Lifetime under an exponential crack-velocity law

Statement

A brittle body holds one opening-mode crack of length a under a tensile stress σ that is constant from time t = 0. Three premises define the problem.

(i) The stress intensity factor is K = Yσ√a, where the dimensionless factor Y is constant and includes any factor √π.

(ii) The crack starts at length a_i, with K_i = Yσ√a_i. The body fails when K reaches the toughness K_c > K_i, at the length a_c = (K_c/Yσ)².

(iii) Throughout K_i ≤ K ≤ K_c the crack velocity is v = da/dt = v₀ exp(bK), with positive constants v₀ and b.

The time to failure is then

t_f = 2[(1 + bK_i) exp(−bK_i) − (1 + bK_c) exp(−bK_c)] / (v₀b²Y²σ²).   (1)

This is a special case of the general statement that, under (i) and (ii), any positive continuous velocity law v(K) gives

t_f = [2/(Y²σ²)] ∫ K dK/v(K), from K_i to K_c.   (2)

With the abbreviations

x = bK,   t₀ = 2/(v₀b²Y²σ²),   F(x) = (1 + x) exp(−x),   (3)

equation (1) reads t_f = t₀[F(x_i) − F(x_c)]. The subscripts i and c mark initial and critical values throughout.

The smallest model that yields (1) has one coordinate, x, and two basis functions, exp(−x) and x exp(−x). A chain of N equally spaced crack-tip sites, defined below, has a mean lifetime above (1) for every finite N and tends to (1) as N grows.

Proof of the general statement

Since v is positive, the crack length increases monotonically, and an advance da takes the time da/v. By (i), a = K²/(Y²σ²), so at constant stress da = [2/(Y²σ²)] K dK. Adding the times from K_i to K_c gives (2).

The model with two basis functions

Let τ(x) be the life that remains when the crack has reached x. Inserting (iii) into the time element of (2) and using (3) gives

dτ/dx = −t₀ x exp(−x),   τ(x_c) = 0.   (4)

Take f₁ = exp(−x) and f₂ = x exp(−x). Their derivatives are

f₁′ = −f₁,   f₂′ = f₁ − f₂,

so the space they span is closed under differentiation and contains the right side of (4). No one-dimensional space has both properties, because f₂′/f₂ = 1/x − 1 is not constant. In this sense the model is the smallest.

Write τ/t₀ = c₁f₁ + c₂f₂ + C, where C is the integration constant. Comparing the coefficients of f₁ and f₂ turns (4) into two linear equations:

−c₁ + c₂ = 0,   −c₂ = −1.

Their determinant is 1, and their unique solution is c₁ = c₂ = 1. Thus c₁f₁ + c₂f₂ = F(x), and the end condition fixes C = −F(x_c):

τ(x) = t₀[F(x) − F(x_c)].   (5)

Setting x = x_i proves (1). No term was dropped, so the model equals the general integral (2) for the law (iii). Because F′ = −x exp(−x) is negative for x > 0, the lifetime is positive.

For b → 0 the expansion F = 1 − x²/2 + … gives t_f → (K_c² − K_i²)/(v₀Y²σ²) = (a_c − a_i)/v₀, the travel time at constant velocity.

Consequences

Crack history. The elapsed time is t = τ(x_i) − τ(x), so F(x) = F(x_i) − t/t₀. With w = −(1 + x) one has w exp(w) = −F(x)/e. Therefore

x(t) = −1 − W₋₁(−[F(x_i) − t/t₀]/e),   a(t) = a_i (x/x_i)²,   (6)

where W₋₁ is the real branch of the Lambert function with values at or below −1.

Role of the toughness. Since t₀ = 2a_i/(v₀x_i²) and v_i = v₀ exp(x_i), equation (1) can be written as

t_f = (2a_i/v_i) [(1 + x_i)/x_i²] (1 − r),   r = F(x_c)/F(x_i).   (7)

Raising K_c without bound, with the other parameters fixed, sends r to zero and lengthens the life by the fraction r/(1 − r).

Stress sensitivity. At fixed a_i, t₀ is proportional to σ⁻² and x_i to σ, while x_c does not change. The local stress exponent is therefore

p = −d ln t_f/d ln σ = 2 + x_i² exp(−x_i)/[F(x_i) − F(x_c)].   (8)

As p > 2, the lifetime falls monotonically with stress, and a required lifetime fixes at most one stress. The lifetime vanishes at the instantaneous strength σ_c = K_c/(Y√a_i).

Numbers for a glass cover

Consider a model glass cover on an image sensor, 400 µm thick, with one surface crack under a constant tension. The following parameters are assumed, so the results belong to the model and to no particular glass:

Y = 2
a_i = 4 µm
K_c = 0.75 MPa·m^(1/2)
b = 50 MPa⁻¹·m^(−1/2)
v₀ = 10⁻¹⁷ m/s

They give x_c = 37.5 and σ_c = 187.5 MPa.

At σ = 50 MPa the crack starts with K_i = 0.200 MPa·m^(1/2), x_i = 10 and v_i = 2.20 × 10⁻¹³ m/s. The time scale is t₀ = 8.00 × 10⁹ s and F(x_i) = 4.99 × 10⁻⁴, so that

t_f = 4.00 × 10⁶ s.

An unbounded toughness would lengthen this by the fraction 4.0 × 10⁻¹². By (6), the crack is 4.63 µm long at half the lifetime, although it fails at a_c = 56.2 µm. Doubling the initial length brings x to √2 x_i, which by (5) takes 97.8 % of the life.

The table compares the closed form (1) with numerical integration of the general statement (2) at three stresses. In each case a_c is smaller than the thickness.

σ (MPa) | x_i | a_c (µm) | t_f from (1) (s) | t_f from (2) (s) | p
30 | 6 | 156 | 3.856 × 10⁸ | 3.856 × 10⁸ | 7.14
50 | 10 | 56.2 | 3.995 × 10⁶ | 3.995 × 10⁶ | 11.1
80 | 16 | 22.0 | 5978 | 5978 | 17.1

The exponent p rises from row to row, so no single power of σ describes these lifetimes. For a required life of 3 × 10⁸ s, solving (1) for the stress gives 31.1 MPa, which is 16.6 % of σ_c.

The lifetime (1) bends downward on logarithmic axes, ever more steeply as the stress rises, when it is plotted against σ for the model cover with a_i = 4 µm and the other parameters fixed. It passes through the three values integrated from (2) and crosses the required life at 31.1 MPa. The straight line is the power law that touches the curve at 50 MPa, with p = 11.1; it overestimates the life at both lower and higher stresses.

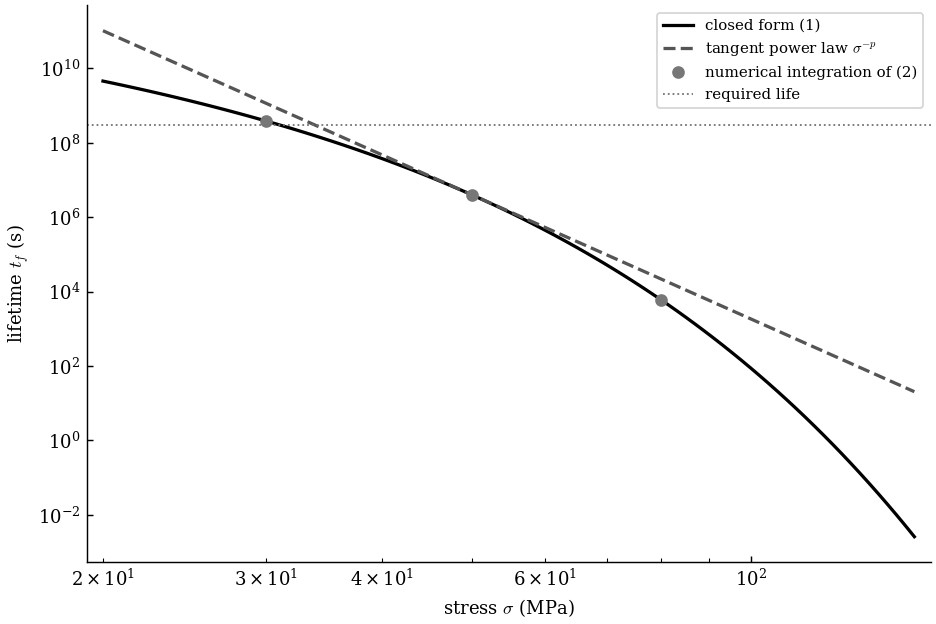

Comparison with a chain of sites

Let the crack tip occupy the sites a_n = a_i + nδ, with δ = (a_c − a_i)/N. From site n it jumps forward to site n + 1 at the rate v(a_n)/δ, and it makes no backward jumps. Failure is arrival at site N. The mean wait on a site is the reciprocal of its rate, so the mean lifetime is

T_N = Σ δ/v(a_n), summed from n = 0 to N − 1.   (9)

The function 1/v decreases strictly with a. Its integral over the step from a_n to a_(n+1) therefore lies between δ/v(a_(n+1)) and δ/v(a_n). Summing over all steps gives T_N − δ(1/v_i − 1/v_c) < t_f < T_N, or

t_f < T_N < t_f + δ(1/v_i − 1/v_c).   (10)

This proves both the excess at finite N and the convergence to (1). For the model cover at 50 MPa:

N | T_N/t_f | upper bound on T_N/t_f from (10)
1 | 59.4 | 60.4
2 | 29.7 | 30.7
20 | 3.16 | 3.97
200 | 1.16 | 1.30

The first term of (9) alone gives T_N/t_f ≥ δ/(v_i t_f). The length against which the step must be measured is thus v_i t_f = 0.880 µm. For an assumed step of 0.5 nm, corresponding to N = 1.045 × 10⁵, the bound (10) shows that the mean lifetime of the chain exceeds (1) by a fraction smaller than 5.7 × 10⁻⁴.